# The variance of Bennett's acceptance ratio and the overlap eigenvalue

## Problem 1: an estimator that uses both states

**Lecturer:** Two classical states $i=0,1$ share a temperature $T$ and a configuration space on which both potential energies $U_i(x)$ are finite. Their canonical densities are $p_i=e^{f_i-u_i}$, where $u_i=U_i/k_BT$, $f_i=A_i/k_BT$ and $A_i$ is the configurational Helmholtz free energy. Differences are taken as 1 minus 0:

$$w(x)=\frac{U_1(x)-U_0(x)}{k_BT},\qquad \Delta f=\frac{A_1-A_0}{k_BT}.$$

We draw fixed numbers $n_0$ and $n_1$ of configurations from $p_0$ and $p_1$, all independently. Define

$$N=n_0+n_1,\qquad M=\ln\frac{n_0}{n_1},\qquad D(x)=n_0p_0(x)+n_1p_1(x).$$

Integrals without limits run over configuration space, and $\langle\cdot\rangle_i$ is an average over $p_i$. Find an equation for $\Delta f$ that uses both sets of samples.

### Solution

**Student:** Why both? Since $p_1/p_0=e^{\Delta f-w}$, I have $e^{-\Delta f}=\langle e^{-w}\rangle_0$ from one set.

**Lecturer:** But $e^{-w}$ need not be bounded, so our premises do not guarantee it a finite variance. We can build a bounded function instead. Pool the $N$ configurations and pick one at random. Its density is $D/N$, and by Bayes' theorem the probability that it came from state 1 is $n_1p_1/D$. Inserting the ratio of densities shows that this probability is the value at $\phi=\Delta f$ of

$$g(x;\phi)=\frac{1}{1+e^{M+w(x)-\phi}}.\tag{1}$$

Now compare the sum of these probabilities with the known count:

$$G(\phi)=\sum_{k=1}^{N}g(x_k;\phi)-n_1.\tag{2}$$

At $\phi=\Delta f$ its expectation is $\int Dg\,dx-n_1=0$. The Bennett acceptance ratio (BAR) estimate $\widehat{\Delta f}$ is defined by $G(\widehat{\Delta f})=0$.

**Student:** An equation that holds on average might have no root for my data, or several.

**Lecturer:** Each term of the sum rises strictly from 0 to 1 as $\phi$ runs over the real line. So $G$ rises from $-n_1$ to $n_0$ and has a single root. By the law of large numbers, $G/N$ converges to a strictly increasing function that vanishes at $\Delta f$, so the root converges to $\Delta f$ in probability. The limit is $N\to\infty$ at fixed $M$, and that is what "asymptotic" will mean.

## Problem 2: from noise in the equation to noise in the root

**Lecturer:** Express the error $\delta=\widehat{\Delta f}-\Delta f$ through $G(\Delta f)$, and evaluate the coefficient. From here on, $g$ without an argument is taken at $\phi=\Delta f$.

### Solution

**Lecturer:** Taylor's theorem gives

$$0=G(\Delta f)+G'(\Delta f)\,\delta+\text{remainder}.$$

Differentiating (1), we find

$$\frac{\partial g}{\partial\phi}=g(1-g)=\frac{1}{2+2\cosh(M+w-\Delta f)}.$$

With $g=n_1p_1/D$ and $1-g=n_0p_0/D$, the expected slope is

$$J=\int Dg(1-g)\,dx=n_0n_1S,\qquad S=\int\frac{p_0p_1}{D}\,dx.\tag{3}$$

Writing $\langle\cdot\rangle_{\rm pool}$ for an average over $D/N$, we can also put it as

$$J=N\left\langle\frac{1}{2+2\cosh(M+w-\Delta f)}\right\rangle_{\rm pool}.\tag{4}$$

**Student:** You are about to drop the remainder and replace a random slope by its mean. Both need a reason.

**Lecturer:** The second derivative of $g$ is $g(1-g)(1-2g)$, whose magnitude is at most $1/4$ at any $\phi$. The remainder is therefore at most $N\delta^2/8$. The linear term is of order $N\delta$, so their ratio vanishes as $\delta\to0$. The slope is a sum of bounded independent terms, so $G'(\Delta f)/J\to1$. To leading order,

$$\delta=-\frac{G(\Delta f)}{J}.\tag{5}$$

The central limit theorem applies to $G$ because its terms are bounded and independent. Hence $\delta$ is asymptotically normal, and "variance" below means the variance of that normal law.

## Problem 3: the asymptotic variance

**Lecturer:** Calculate the variance of $G(\Delta f)$ in terms of $J$, and from it the variance of the estimate.

### Solution

**Lecturer:** Independent terms have additive variances, each taken about the mean in its own state:

$$\operatorname{var}G=\int Dg^2\,dx-n_0\langle g\rangle_0^2-n_1\langle g\rangle_1^2.$$

Since $g^2=g-g(1-g)$, the integral equals $n_1-J$. The two means follow from (3):

$$\langle g\rangle_0=n_1S=\frac{J}{n_0},\qquad \langle g\rangle_1=1-n_0S=1-\frac{J}{n_1}.\tag{6}$$

Therefore

$$\operatorname{var}G=n_1-J-\frac{J^2}{n_0}-n_1\left(1-\frac{J}{n_1}\right)^2=J-J^2\left(\frac1{n_0}+\frac1{n_1}\right).$$

Divide by $J^2$, as (5) requires:

$$\operatorname{var}\widehat{\Delta f}=\frac1J-\frac1{n_0}-\frac1{n_1}.\tag{7}$$

Inserting (4) gives the first form of the result:

$$\boxed{\operatorname{var}\widehat{\Delta f}=\frac1N\left[\left\langle\frac{1}{2+2\cosh(M+w-\Delta f)}\right\rangle_{\rm pool}^{-1}-\frac{N}{n_0}-\frac{N}{n_1}\right]}\tag{8}$$

**Student:** I distrust the subtraction. Setting (2) to zero maximises the likelihood of the state labels given the configurations, and the Fisher information of that problem is $J$. The variance should be $1/J$.

**Lecturer:** That answer belongs to a different experiment. In it each label is drawn at random, with probability $n_1/N$ for state 1. The drawn count replaces $n_1$ in (2), while $M$ keeps its nominal value. Because $g$ depends on $\phi$ through $\phi-M$, the fluctuation of the logarithm of the count ratio passes straight into the estimate.

The count has binomial variance $n_0n_1/N$, and the logarithm changes by $-(1/n_0+1/n_1)$ per unit count. The added variance is

$$\left(\frac1{n_0}+\frac1{n_1}\right)^2\frac{n_0n_1}{N}=\frac1{n_0}+\frac1{n_1}.$$

Our counts are fixed, so this contribution is absent, and (7) removes it.

**Student:** Still, (8) contains the unknown $\Delta f$.

**Lecturer:** Replace it by $\widehat{\Delta f}$ and average over the pooled samples, which gives $G'(\widehat{\Delta f})/N$. By the bound in Problem 2 and the law of large numbers, this converges to the pooled average in (8).

## Problem 4: the overlap eigenvalue

**Lecturer:** Draw a configuration from state $i$ and give it a new label $j$ with probability $n_jp_j/D$. The probability of going from $i$ to $j$ defines the overlap matrix,

$$O_{ij}=n_j\int\frac{p_ip_j}{D}\,dx.$$

Find its eigenvalues and rewrite (8) with them.

### Solution

**Lecturer:** Each row sums to one, and the off-diagonal elements follow from (3):

$$O=\begin{pmatrix}1-n_1S&n_1S\\ n_0S&1-n_0S\end{pmatrix}.$$

The column vector $(1,1)^{\mathsf T}$ has eigenvalue 1. The vector $(n_1,-n_0)^{\mathsf T}$ has eigenvalue

$$e_2=1-NS=1-N\int\frac{p_0p_1}{n_0p_0+n_1p_1}\,dx.\tag{9}$$

Thus $J=n_0n_1(1-e_2)/N$. Put this into (7) and use $1/n_0+1/n_1=N/(n_0n_1)$:

$$\boxed{\operatorname{var}\widehat{\Delta f}=\frac{N}{n_0n_1}\,\frac{e_2}{1-e_2}}\tag{10}$$

**Student:** A matrix of transition probabilities can have a negative eigenvalue. Your variance would then be negative.

**Lecturer:** This matrix cannot. Multiplying out verifies that

$$D\,(n_1p_0+n_0p_1)=n_0n_1(p_1-p_0)^2+N^2p_0p_1.$$

Divide by $ND$ and integrate. The left side gives 1 and the last term gives $NS$, so

$$e_2=\frac{n_0n_1}{N}\int\frac{(p_1-p_0)^2}{D}\,dx\ge0.$$

Since $S>0$, we have $0\le e_2<1$. The eigenvalue vanishes when the densities coincide, and then so does the variance. As the overlap integral $S$ tends to zero at fixed counts, $e_2\to1$ and (10) diverges.

**Student:** Then I shall lower $e_2$ by sampling longer.

**Lecturer:** Multiplying both counts by the same factor leaves $NS$ unchanged. Longer sampling reduces the prefactor in (10), while $e_2$ is set by the two densities and the ratio of counts. For equal counts $n_0=n_1=n$, call the variance $v$. Then

$$v=\frac2n\,\frac{e_2}{1-e_2},\qquad O_{01}=\frac Jn=\frac{1-e_2}{2}.\tag{11}$$

## Problem 5: neighbouring decoupling windows

**Lecturer:** Model ethanol in water by the reduced energy $u_\lambda=u_{\rm ref}+\lambda y$. Here $y(x)$ is the electrostatic ethanol–water energy in units of $k_BT$, and $u_{\rm ref}$ holds all other interactions, which stay switched on. Assume that at $\lambda=0$ the variable $y$ is Gaussian with mean zero and variance $s^2$.

Decoupling lowers $\lambda$ from 1 to 0 in $K$ equal steps, through $K+1$ windows with $n$ independent samples each. Find $e_2$ for two neighbouring windows.

### Solution

**Lecturer:** The density of $y$ in window $\lambda$ is proportional to $e^{-y^2/2s^2-\lambda y}$. Completing the square gives a Gaussian with mean $-\lambda s^2$ and variance $s^2$, and

$$f(\lambda)-f(0)=-\tfrac12\lambda^2s^2.$$

The whole electrostatic decoupling thus costs $\Delta A_{\rm el}=k_BT\,s^2/2$.

Let state 0 be the window $\lambda$ and state 1 the window $\lambda-1/K$. With $\sigma=s/K$,

$$w=-\frac yK,\qquad \Delta f=\frac{\lambda s^2}{K}-\frac{\sigma^2}{2}.$$

The variable $z=w-\Delta f$ is then Gaussian with variance $\sigma^2$. Its mean is $+\sigma^2/2$ in state 0 and $-\sigma^2/2$ in state 1, so its two densities are

$$q_{0,1}(z)=e^{\pm z/2}\,e^{-\sigma^2/8}\,\frac{e^{-z^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}},$$

with the upper sign for state 0. Pooling them replaces $e^{\pm z/2}$ by $\cosh(z/2)$.

Now $M=0$ and $2+2\cosh z=4\cosh^2(z/2)$, so (4) and (11) give $1-e_2=\langle\operatorname{sech}^2(z/2)\rangle_{\rm pool}$. Substituting $z=\sigma t$,

$$1-e_2=e^{-\sigma^2/8}\int_{-\infty}^{\infty}\frac{e^{-t^2/2}}{\sqrt{2\pi}}\operatorname{sech}\frac{\sigma t}{2}\,dt.\tag{12}$$

**Student:** There is no $\lambda$ in it. Yet the first step changes the free energy more than the last, so it should be harder.

**Lecturer:** Adding a constant to $U_1$ changes $\Delta f$ without changing either density, so the size of $\Delta f$ cannot set the error. In this model the overlap is set by $\sigma$, which is the same for each step.

For small $\sigma$, expand the hyperbolic secant and use the Gaussian moments $\langle t^2\rangle=1$ and $\langle t^4\rangle=3$. The integral becomes $1-\sigma^2/8+5\sigma^4/128+\dots$, and so

$$e_2=\frac{\sigma^2}{4}-\frac{\sigma^4}{16}+\mathcal O(\sigma^6),\qquad v=\frac{\sigma^2+\mathcal O(\sigma^6)}{2n}.\tag{13}$$

For any $\sigma$ the integral is at most 1, which gives $v\ge(2/n)(e^{\sigma^2/8}-1)$. At fixed error, the required number of samples therefore grows at least exponentially in $\sigma^2$ for wide steps.

## Problem 6: joining the steps

**Lecturer:** In the same model, find the variance $V$ of the sum of the $K$ estimates.

### Solution

**Student:** There are $K$ equal variances, so $V=Kv$.

**Lecturer:** That would need independent estimates, but each interior window supplies the same samples to two steps. In such a window write $y=-\lambda s^2+st$, with $t$ a standard normal variable. The preceding step has $z=-\sigma^2/2-\sigma t$ and the following step has $z=\sigma^2/2-\sigma t$. Their functions (1) are, respectively,

$$g_+=\frac1{1+e^{-\sigma t-\sigma^2/2}},\qquad g_-=\frac1{1+e^{-\sigma t+\sigma^2/2}}.$$

Both increase with $t$, so their covariance is positive. By (5), adjacent estimates have covariance

$$c=\frac{n\operatorname{cov}(g_+,g_-)}{J^2}.$$

Equations (6) and (11) give $\langle g_-\rangle=O_{01}$ and $\langle g_+\rangle=1-O_{01}$. Partial fractions give

$$g_+g_-=\frac{e^{\sigma^2}g_--g_+}{e^{\sigma^2}-1}.$$

Average this, subtract the product of the means and use $1-2O_{01}=e_2$. The result is $\operatorname{cov}(g_+,g_-)=O_{01}^2-e_2/(e^{\sigma^2}-1)$. Steps that share no window are independent, so

$$c=\frac1n\left[1-\frac{4e_2}{(1-e_2)^2\,(e^{\sigma^2}-1)}\right],\qquad V=Kv+2(K-1)c.\tag{14}$$

**Student:** Surely the covariance stops mattering when the windows are close.

**Lecturer:** Insert (13). To leading order $c=\sigma^2/4n$, which is half of $v$. Hence, for small $\sigma$,

$$V\simeq\frac{\sigma^2}{n}\left(K-\frac12\right).\tag{15}$$

Your sum gives $K\sigma^2/2n$, which tends to half of this for many narrow steps.

## Problem 7: error bars for the ethanol model

**Lecturer:** Take $T=$ 300 K and an assumed electrostatic decoupling free energy $\Delta A_{\rm el}=$ 25 kJ/mol. The results below belong to this Gaussian model and are not data for real ethanol. You have $N_{\rm tot}=$ 6000 independent configurations to share equally among the windows.

For $K=5$, find the overlap, the standard error of one step and that of the total. Then compare other values of $K$ at the same $N_{\rm tot}$.

### Solution

**Lecturer:** For molar energies, $k_BT$ becomes $RT=$ 2.49 kJ/mol, with $R$ the gas constant. Then $s=\sqrt{2\Delta A_{\rm el}/RT}=$ 4.48. Each of the six windows has $n=$ 1000 samples, and $\sigma=$ 0.895.

Numerical integration of (12) gives $e_2=$ 0.169, so the off-diagonal overlap is $O_{01}=$ 0.415. The first step, from $\lambda=1$ to $\lambda=4/5$, has a free-energy change of 9 kJ/mol. By (11), its standard error is $RT\sqrt v=$ 0.0504 kJ/mol, and each of the other steps has the same error.

By (14), adjacent steps have the correlation coefficient $c/v=$ 0.493. The standard error of the total is $RT\sqrt V=$ 0.151 kJ/mol. Adding the variances without the covariances would give 0.113 kJ/mol, too small by 25 percent.

The same formulas with $n=N_{\rm tot}/(K+1)$ give the following values, with the errors in kJ/mol.

| $K$ | $\sigma$ | $e_2$ | One step, $RT\sqrt v$ | Total, $RT\sqrt V$ |
|---|---|---|---|---|
| 1 | 4.48 | 0.962 | 0.323 | 0.323 |
| 2 | 2.24 | 0.623 | 0.101 | 0.161 |
| 3 | 1.49 | 0.378 | 0.0710 | 0.155 |
| 5 | 0.895 | 0.169 | 0.0504 | 0.151 |
| 9 | 0.497 | 0.0584 | 0.0359 | 0.148 |

**Student:** Both $e_2$ and the total error fall down the table. With enough windows I could make the error as small as I like.

**Lecturer:** More windows also mean fewer samples in each and more steps to add. Put $\sigma=s/K$ and $n=N_{\rm tot}/(K+1)$ into (15):

$$V\simeq\frac{s^2}{N_{\rm tot}}\,\frac{(K-\tfrac12)(K+1)}{K^2}\;\longrightarrow\;\frac{s^2}{N_{\rm tot}}\qquad(K\to\infty).$$

Here the large-$n$ limit is taken first, as (5) requires. The limiting standard error is 0.144 kJ/mol. A single step gives 2.24 times this value, whereas five steps are within 4.5 percent of it.

The standard error of the total drops steeply from one step to two and then levels off, as the plot of $RT\sqrt V$ against $K$ shows for $s=$ 4.48 and $N_{\rm tot}=$ 6000, with the curves drawn continuously through the integer values of $K$. The small-$\sigma$ form (15) misses the large error of a single step but approaches the full result (14) within a few steps. Leaving out the covariances gives a curve that falls below the true limit, so it promises a gain from extra windows that is not there.

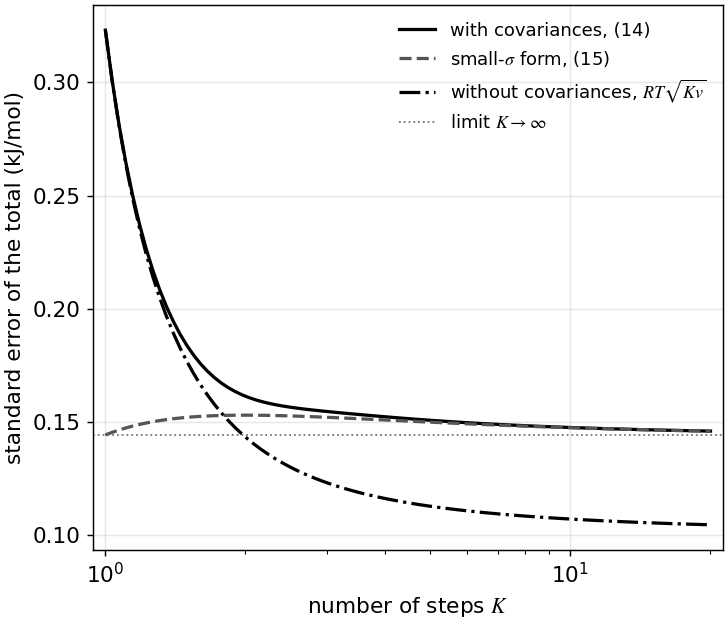

**Student:** Can I take consecutive frames of a molecular dynamics trajectory as my $n$ samples?

**Lecturer:** Correlated frames add covariance terms to $\operatorname{var}G$, which Problem 3 excluded. Equations (8) and (10) hold for independent equilibrium samples, fixed counts, finite energy differences and large $N$ at fixed $M$. Equations (12) to (15) and the table rest in addition on linear coupling, Gaussian $y$, equal steps and equal counts.